\appendix
\section{Square-root density law for the phonon-limited saturation current of degenerate oxide channels}
\label{app:sqrtlaw}

\subsection{Premises and conventions}

Electrons of sheet density $n$ occupy one subband and one valley of an oxide channel. The band is parabolic and isotropic with effective mass $m$, energies are counted from its bottom, and each wave vector $\mathbf{k}$ holds two spin states. At zero temperature and zero field the occupied states fill a disc about $\mathbf{k}=0$. Its radius, the Fermi radius $k_F$, follows from counting states:
\begin{equation}
 n = 2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi},
 \qquad k_F=\sqrt{2\pi n}.
 \label{eq:kf}
\end{equation}
The Fermi energy is therefore
\begin{equation}
 E_F=\frac{\hbar^2k_F^2}{2m}=\frac{\pi\hbar^2 n}{m}.
 \label{eq:ef}
\end{equation}

Three premises describe the channel under a strong lateral field.
\begin{enumerate}
\item The field displaces the disc rigidly by a wave vector of length $k_0$ along $+x$, the direction of electron drift. The edge of the disc stays sharp.
\item The optical phonons have one energy $\hbar\omega$, independent of wave vector, where $\omega$ is an angular frequency. An electron can emit a phonon if an empty state lies lower by $\hbar\omega$, whatever the change of wave vector.
\item Emission is so fast that the displacement stops growing when the largest energy drop from an occupied to an empty state reaches $\hbar\omega$. No other process stops it earlier.
\end{enumerate}
The third premise defines saturation in this appendix. The saturation velocity $v$ is the mean electron velocity at that displacement. The saturation current $J$ is the magnitude of the current per unit channel width, with $q>0$ the elementary charge and $n$ the density at the place where $J$ is evaluated:
\begin{equation}
 J=qnv.
 \label{eq:jdef}
\end{equation}

The numerical example is a model In$_2$O$_3$ channel. Its sheet density is 1~$\mathrm{nm^{-2}}$, where $1\,\mathrm{nm^{-2}}=10^{14}\,\mathrm{cm^{-2}}$. The phonon energy is assumed to be 50~meV and the effective mass is assumed to be 0.2~$m_e$, with $m_e$ the electron rest mass. The results are those of this model and not measured properties of In$_2$O$_3$. Equations~(\ref{eq:kf}) and (\ref{eq:ef}) give $k_F=$ 2.51~$\mathrm{nm^{-1}}$ and $E_F=$ 1.20~eV.

\subsection{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its final result, Eq.~(\ref{eq:jwrong}).} It treats the saturation velocity as independent of density.

An electron starts at the bottom of the band and is accelerated by the field. It can emit a phonon when its kinetic energy reaches $\hbar\omega$:
\begin{equation}
 \frac{1}{2}mv_1^2=\hbar\omega,
 \qquad
 v_1=\sqrt{\frac{2\hbar\omega}{m}}.
 \label{eq:vone}
\end{equation}
Fast emission prevents any further gain of velocity. Since the density does not appear in Eq.~(\ref{eq:vone}), the attempt assigns the same velocity to the electron gas at every density:
\begin{equation}
 v_{\mathrm{w}}(n)=v_1
 \qquad\text{(wrong)}.
 \label{eq:vwrong}
\end{equation}
The subscript w marks quantities of the wrong attempt. Multiplication by the charge per area then yields a current proportional to density:
\begin{equation}
 J_{\mathrm{w}}=qn\sqrt{\frac{2\hbar\omega}{m}}
 \qquad\text{(wrong)}.
 \label{eq:jwrong}
\end{equation}
For the model channel the attempt obtains $v_{\mathrm{w}}=$ 297~$\mathrm{km\,s^{-1}}$ and $J_{\mathrm{w}}=$ 47.5~$\mathrm{A\,mm^{-1}}$. The unit $\mathrm{A\,mm^{-1}}$ equals $\mathrm{mA\,\mu m^{-1}}$.

\subsection{The symptom}

The result can be tested against the premise from which it was meant to follow. A mean velocity $v_{\mathrm{w}}$ requires the disc to be displaced by
\begin{equation}
 k_{\mathrm{w}}=\frac{mv_{\mathrm{w}}}{\hbar}.
 \label{eq:kw}
\end{equation}
In the model channel this is 0.512~$\mathrm{nm^{-1}}$, which is smaller than $k_F$. The front of the disc then lies at $k_x=k_{\mathrm{w}}+k_F$ and its rear at $k_x=k_{\mathrm{w}}-k_F$. The energies of these two points differ by
\begin{equation}
 \Delta_{\mathrm{w}}
 =\frac{\hbar^2}{2m}\left[(k_F+k_{\mathrm{w}})^2-(k_F-k_{\mathrm{w}})^2\right]
 =2\hbar k_F v_{\mathrm{w}}.
 \label{eq:dw}
\end{equation}

The value is 979~meV, whereas the phonon energy is 50~meV. States just outside the rear edge are empty, and so are states farther out with energies between those of rear and front. An electron at the front therefore finds an empty state lower by $\hbar\omega$ and can emit a phonon. According to the third premise the displacement had to stop before it reached $k_{\mathrm{w}}$. The velocity of the attempt contradicts the mechanism that is supposed to set it.

The dependence on density shows the same contradiction. At fixed $v_{\mathrm{w}}$, Eq.~(\ref{eq:dw}) grows as $\sqrt n$, because $k_F$ does. A velocity that is the same at all densities thus cannot keep the energy difference between front and rear at the fixed value $\hbar\omega$.

\subsection{The faulty line}

The faulty line is Eq.~(\ref{eq:vwrong}). Equation~(\ref{eq:vone}) is correct for one electron in an otherwise empty band: the electron can drop to $\mathbf{k}=0$, and its own velocity is the mean velocity. Neither statement carries over to a disc whose displacement is smaller than its radius.

First, such a disc contains $\mathbf{k}=0$. The bottom of the band is occupied, and the Pauli principle forbids it as a final state. The energy available for emission is measured from the lowest empty state, which lies at the rear edge.

Second, the electron with the highest energy does not move at the mean velocity. It sits at the front of the disc and has the velocity $\hbar(k_F+k_0)/m$, of which the part $\hbar k_F/m$ is present without any drift. Both the initial and the final energy therefore depend on $k_F$, and through $k_F$ on the density. Equation~(\ref{eq:vwrong}) drops this dependence.

\subsection{The mended derivation}

\subsubsection*{Largest energy drop}

Let $\mathbf{k}_0$ be the displacement vector, of length $k_0$. Occupied states satisfy $|\mathbf{k}-\mathbf{k}_0|\le k_F$. The triangle inequality gives
\begin{equation}
 |\mathbf{k}|\le|\mathbf{k}-\mathbf{k}_0|+k_0\le k_F+k_0,
 \label{eq:upper}
\end{equation}
with equality at the front point. Empty states satisfy $|\mathbf{k}-\mathbf{k}_0|>k_F$, hence
\begin{equation}
 |\mathbf{k}|\ge|\mathbf{k}-\mathbf{k}_0|-k_0>k_F-k_0.
 \label{eq:lower}
\end{equation}
For $k_0\le k_F$ the last bound is not negative, and it is approached from outside the disc at the rear point. The largest energy drop, understood as this limiting value, is
\begin{equation}
 \Delta=\frac{\hbar^2}{2m}\left[(k_F+k_0)^2-(k_F-k_0)^2\right]
 =\frac{2\hbar^2k_Fk_0}{m}.
 \label{eq:delta}
\end{equation}
The squares of $k_F$ and $k_0$ cancel, and the cross terms add.

\subsubsection*{Mean velocity}

Each occupied state can be written as $\mathbf{k}=\mathbf{k}_0+\mathbf{p}$, where $\mathbf{p}$ fills a disc centred on zero. The states $\mathbf{p}$ and $-\mathbf{p}$ are both occupied, so the average of $\mathbf{p}$ vanishes. The mean velocity along $x$ is
\begin{equation}
 v=\frac{\hbar k_0}{m}.
 \label{eq:vmean}
\end{equation}
Inserting this into Eq.~(\ref{eq:delta}) gives
\begin{equation}
 \Delta=2\hbar k_Fv.
 \label{eq:deltav}
\end{equation}
At a given density and mean velocity the energy drop does not depend on the effective mass.

\subsubsection*{Saturation}

The third premise sets $\Delta=\hbar\omega$. Equations~(\ref{eq:deltav}) and (\ref{eq:kf}) then yield
\begin{equation}
 v=\frac{\omega}{2k_F}=\frac{\omega}{2\sqrt{2\pi n}},
 \label{eq:vsat}
\end{equation}
and Eq.~(\ref{eq:jdef}) gives the square-root density law
\begin{equation}
 J=\frac{q\omega}{2\sqrt{2\pi}}\,\sqrt n .
 \label{eq:jsat}
\end{equation}
The charge per area contributes a factor $n$, and the velocity contributes $n^{-1/2}$. The same balance appears in the response to a small change of density:
\begin{equation}
 \frac{dJ}{dn}=qv+qn\frac{dv}{dn}=qv-\frac{qv}{2}=\frac{qv}{2}.
 \label{eq:slope}
\end{equation}
Half of the current gained from additional carriers is lost because the whole disc drifts more slowly.

For the model channel Eq.~(\ref{eq:vsat}) gives $v=$ 15.2~$\mathrm{km\,s^{-1}}$, and Eq.~(\ref{eq:jsat}) gives $J=$ 2.43~$\mathrm{A\,mm^{-1}}$. The displacement is $k_0=$ 0.0262~$\mathrm{nm^{-1}}$, smaller than $k_F$ as the derivation requires.

\subsubsection*{Range of densities}

The step from Eq.~(\ref{eq:lower}) to Eq.~(\ref{eq:delta}) used $k_0\le k_F$. With $k_0=m\omega/(2\hbar k_F)$ from Eqs.~(\ref{eq:vmean}) and (\ref{eq:vsat}), this condition becomes
\begin{equation}
 n\ge n_c,\qquad n_c=\frac{m\omega}{4\pi\hbar},
 \label{eq:nc}
\end{equation}
which is equivalent to $\hbar\omega\le4E_F$. The effective mass, absent from Eq.~(\ref{eq:jsat}), thus enters through the range in which that equation holds. In the model channel $n_c=$ 0.0104~$\mathrm{nm^{-2}}$, and the density of the example lies above it.

Below $n_c$ the displacement exceeds the radius. The disc then leaves $\mathbf{k}=0$ empty, and the largest drop leads from the front to the bottom of the band:
\begin{equation}
 \frac{\hbar^2(k_F+k_0)^2}{2m}=\hbar\omega,
 \qquad
 v=v_1-\frac{\hbar\sqrt{2\pi n}}{m}
 \qquad (n<n_c).
 \label{eq:vlow}
\end{equation}
As $n\to0$ this velocity tends to $v_1$. The wrong attempt has therefore taken the limit of an empty band and used it for a filled one.

The two branches join at $n_c$. There Eq.~(\ref{eq:kf}) gives $\hbar k_F/m=v_1/2$, and both Eq.~(\ref{eq:vsat}) and Eq.~(\ref{eq:vlow}) give $v=v_1/2$. With $x=n/n_c$ the current takes the form
\begin{equation}
 \frac{J}{qn_cv_1}=
 \begin{array}{ll}
 x-\frac{1}{2}x^{3/2}, & 0<x\le1,\\[4pt]
 \frac{1}{2}\sqrt{x}, & x\ge1 .
 \end{array}
 \label{eq:scaled}
\end{equation}
At $x=1$ both lines have the value $1/2$ and the slope $1/4$, so the current passes from one regime to the other without a step or a kink.

The joining of the two branches in Eq.~(\ref{eq:scaled}) is plotted on logarithmic axes, together with the wrong current of Eq.~(\ref{eq:jwrong}) and the square-root law continued below $n_c$; in these scaled variables the curves hold for any phonon energy and mass. The mended current approaches the wrong one towards low density and follows the square-root law from $x=1$ upwards, where the wrong current rises ever farther above it.

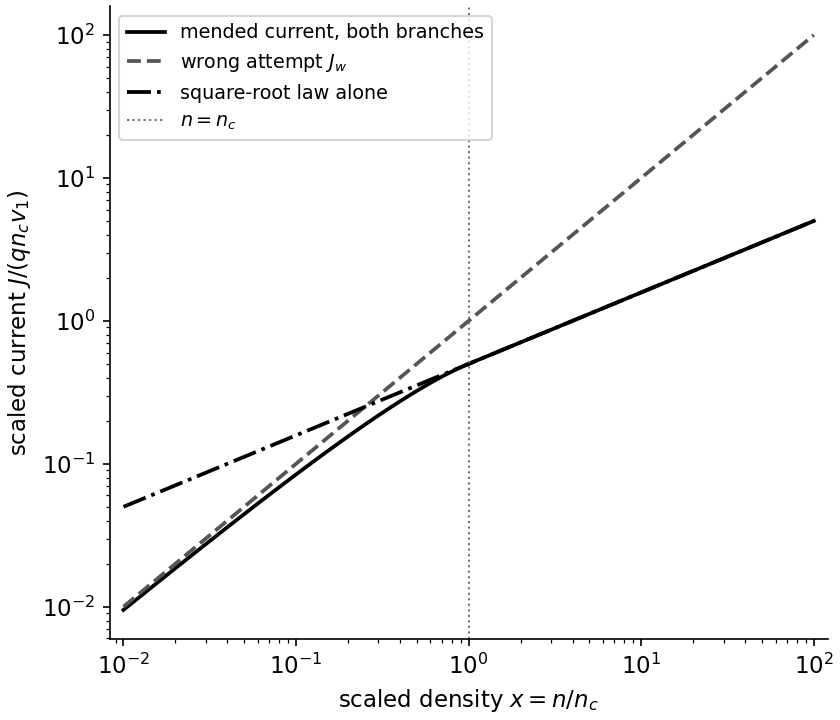

\subsection{Size of the error}

For $n\ge n_c$ the wrong current exceeds the mended one by the factor
\begin{equation}
 \frac{J_{\mathrm{w}}}{J}=\frac{v_1}{v}
 =2k_F\sqrt{\frac{2\hbar}{m\omega}}
 =4\sqrt{\frac{E_F}{\hbar\omega}}
 =2\sqrt{\frac{n}{n_c}} .
 \label{eq:ratio}
\end{equation}
The factor is 2 at $n_c$ and grows as the square root of the density. In the model channel at 1~$\mathrm{nm^{-2}}$ it equals 19.6: the attempt predicts 47.5~$\mathrm{A\,mm^{-1}}$ instead of 2.43~$\mathrm{A\,mm^{-1}}$. The mended current contains the assumed phonon energy but not the assumed mass. The error factor contains both and varies as $m^{-1/2}$.

The symptom already carried this number. Equation~(\ref{eq:dw}) divided by $\hbar\omega=2\hbar k_Fv$ gives
\begin{equation}
 \frac{\Delta_{\mathrm{w}}}{\hbar\omega}=\frac{v_{\mathrm{w}}}{v}
 =\frac{J_{\mathrm{w}}}{J}.
 \label{eq:diagnostic}
\end{equation}
As long as $k_{\mathrm{w}}\le k_F$, the excess of the energy drop over the phonon energy measures the excess of the current.

Table~\ref{tab:error} lists the model channel at three densities, each four times the one before. All three lie above $n_c$. From row to row the mended current doubles, the wrong current quadruples, and the error factor doubles.

\begin{table}[h]
\centering
\caption{Saturation velocity $v$ and current $J$ from Eqs.~(\ref{eq:vsat}) and (\ref{eq:jsat}), the wrong current $J_{\mathrm{w}}$ from Eq.~(\ref{eq:jwrong}), and the error factor, for the assumed phonon energy and effective mass of the model channel.}
\label{tab:error}
\begin{tabular}{ccccc}
\hline
$n$ ($\mathrm{nm^{-2}}$) & $v$ ($\mathrm{km\,s^{-1}}$) & $J$ ($\mathrm{A\,mm^{-1}}$) & $J_{\mathrm{w}}$ ($\mathrm{A\,mm^{-1}}$) & $J_{\mathrm{w}}/J$ \\
\hline
0.0625 & 60.6 & 0.607 & 2.97 & 4.89 \\
0.250 & 30.3 & 1.21 & 11.9 & 9.79 \\
1 & 15.2 & 2.43 & 47.5 & 19.6 \\
\hline
\end{tabular}
\end{table}

\subsection{The same slip with a calibrated velocity}

Replacing $v_1$ by a velocity that is correct at one density does not remove the slip. Suppose that $v$ is known at a reference density $n_r\ge n_c$ and is then held fixed. The predicted current at another density $n\ge n_c$ is $J_{\mathrm{cal}}=qnv(n_r)$, and Eq.~(\ref{eq:vsat}) gives
\begin{equation}
 \frac{J_{\mathrm{cal}}(n)}{J(n)}=\frac{v(n_r)}{v(n)}=\sqrt{\frac{n}{n_r}} .
 \label{eq:cal}
\end{equation}
The prediction is too high for $n>n_r$ and too low for $n<n_r$. For a reference density of 0.1~$\mathrm{nm^{-2}}$ the current of the model channel at 1~$\mathrm{nm^{-2}}$ is overestimated by a factor of 3.16, giving 7.68~$\mathrm{A\,mm^{-1}}$. Neither the phonon energy nor the mass affects this factor, provided that both densities satisfy Eq.~(\ref{eq:nc}).

The slip also distorts the density needed for a required current. Solving Eq.~(\ref{eq:jsat}) for $n$ gives
\begin{equation}
 n=\frac{8\pi J^2}{q^2\omega^2}.
 \label{eq:inverse}
\end{equation}
Doubling the saturation current takes four times the density, whereas a fixed velocity would suggest twice the density. If the density is merely doubled, the current rises by a factor of $\sqrt2$.